# Energy levels of ammonia's E orbitals when symmetry rows are mixed

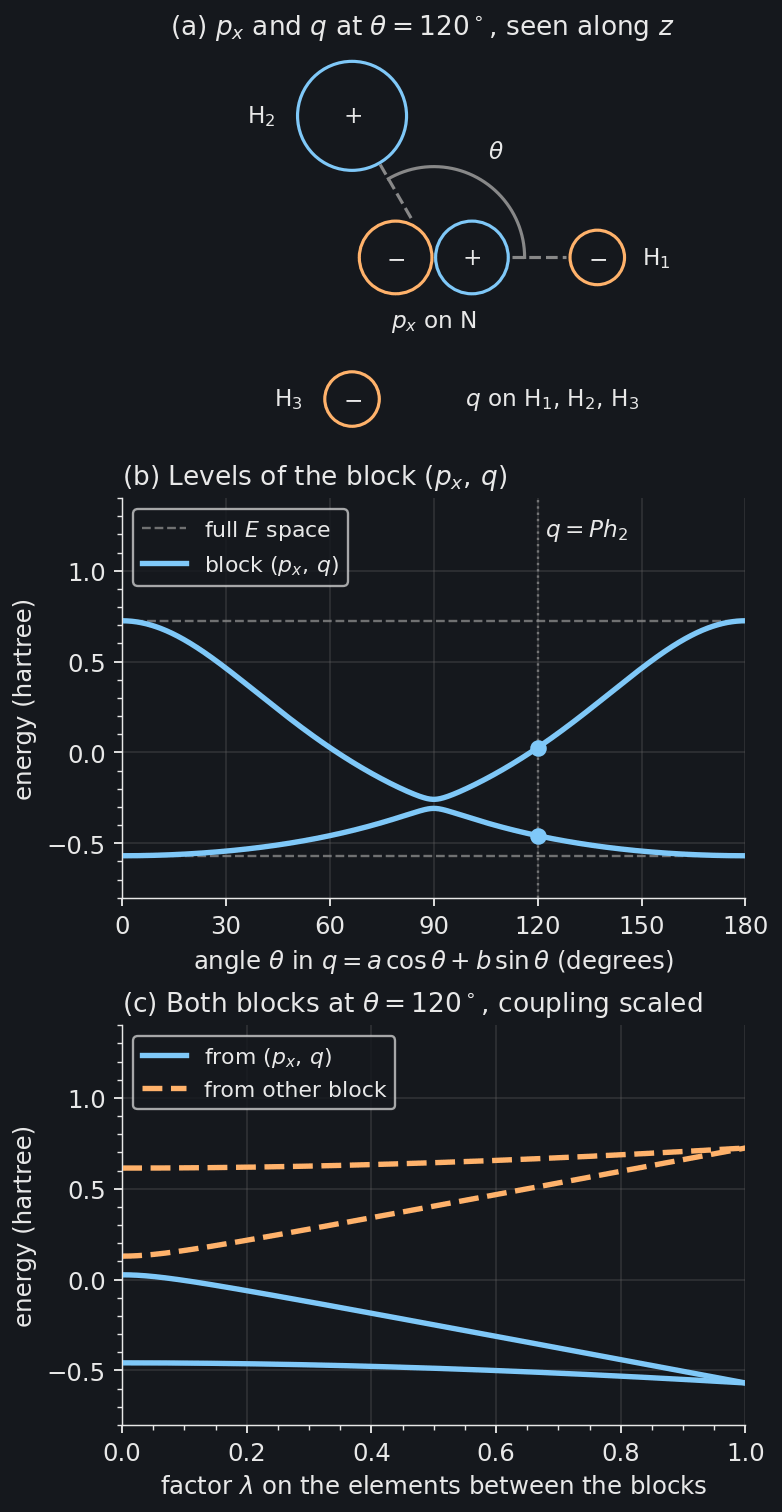

The curves come from a Hartree–Fock calculation on ammonia in a minimal basis, at a chosen geometry. Four functions span the orbitals of species $E$: $p_x$ and $p_y$ on nitrogen, and two hydrogen combinations of equal norm, $a\propto 2h_1-h_2-h_3$ and $b\propto h_2-h_3$, where $h_n$ is the 1s function on H$_n$.

**1. A mirror decides what couples.** The mirror plane through N and H$_1$ leaves $p_x$ and $a$ unchanged and reverses $p_y$ and $b$. So $p_x$ couples to $a$ but not to $b$.

**2. Turning $q$ dilutes the coupling.** Only the $a$ part of $q=a\cos\theta+b\sin\theta$ reaches $p_x$, so their Fock and overlap elements both scale as $\cos\theta$. Panel (a) shows $\theta=120^\circ$, where $q$ is the $E$ part of $h_2$ (labelled $Ph_2$) and half the coupling is left.

**3. The levels follow $\cos^2\theta$.** The sign of the coupling drops out of the energies, which makes panel (b) symmetric about $90^\circ$. There the coupling vanishes, and the narrow gap that remains is the difference between the energies of $p_x$ and $b$ on their own. At $0^\circ$ and $180^\circ$, $q$ is $\pm a$ and the levels reach the dashed lines.

**4. The missing coupling lies between the blocks.** The "other block" in panel (c) is the rest of the $E$ space, orthogonal to $p_x$ and $q$. The full space has only two energies, each occurring twice, at $\bar\varepsilon\pm\Delta$. In an orthonormal basis, the Fock matrix measured from $\bar\varepsilon$ therefore squares to $\Delta^2$ times the identity:

$$\begin{pmatrix}A&C\\C^T&B\end{pmatrix}^2=\Delta^2\,\mathbf 1\quad\Rightarrow\quad AC+CB=0 .$$

A level $\alpha$ of $A$ and a level $\beta$ of $B$ can thus couple only if $\alpha=-\beta$. Each solid curve has one dashed partner, its mirror image about $\bar\varepsilon$. If a pair starts at $\bar\varepsilon\pm d$ and has coupling $V$, it follows

$$\varepsilon=\bar\varepsilon\pm\sqrt{d^2+\lambda^2V^2},\qquad d^2+V^2=\Delta^2 .$$

**5. Estimating the coupling.** $V$ is not plotted, but the two edges of panel (c) fix it. The outer pair starts near $-0.46$ and $0.61$ hartree, so $d\approx0.535$. At $\lambda=1$ it has reached about $-0.57$ and $0.72$, so $\Delta\approx0.645$. Hence

$$V\approx\sqrt{0.645^2-0.535^2}\approx0.36\ \text{hartree}.$$

Now repeat this for the inner pair, reading its opening at the left edge. That $d$ is so small that $V$ almost equals $\Delta$, and the square root becomes nearly $\lambda V$. This is why the inner curves soon run straight, and their slope gives you a second reading of the same $V$.

These couplings belong to the minimal basis: in larger basis sets the empty $E$ level falls by about half a hartree, and $\Delta$ shrinks with it.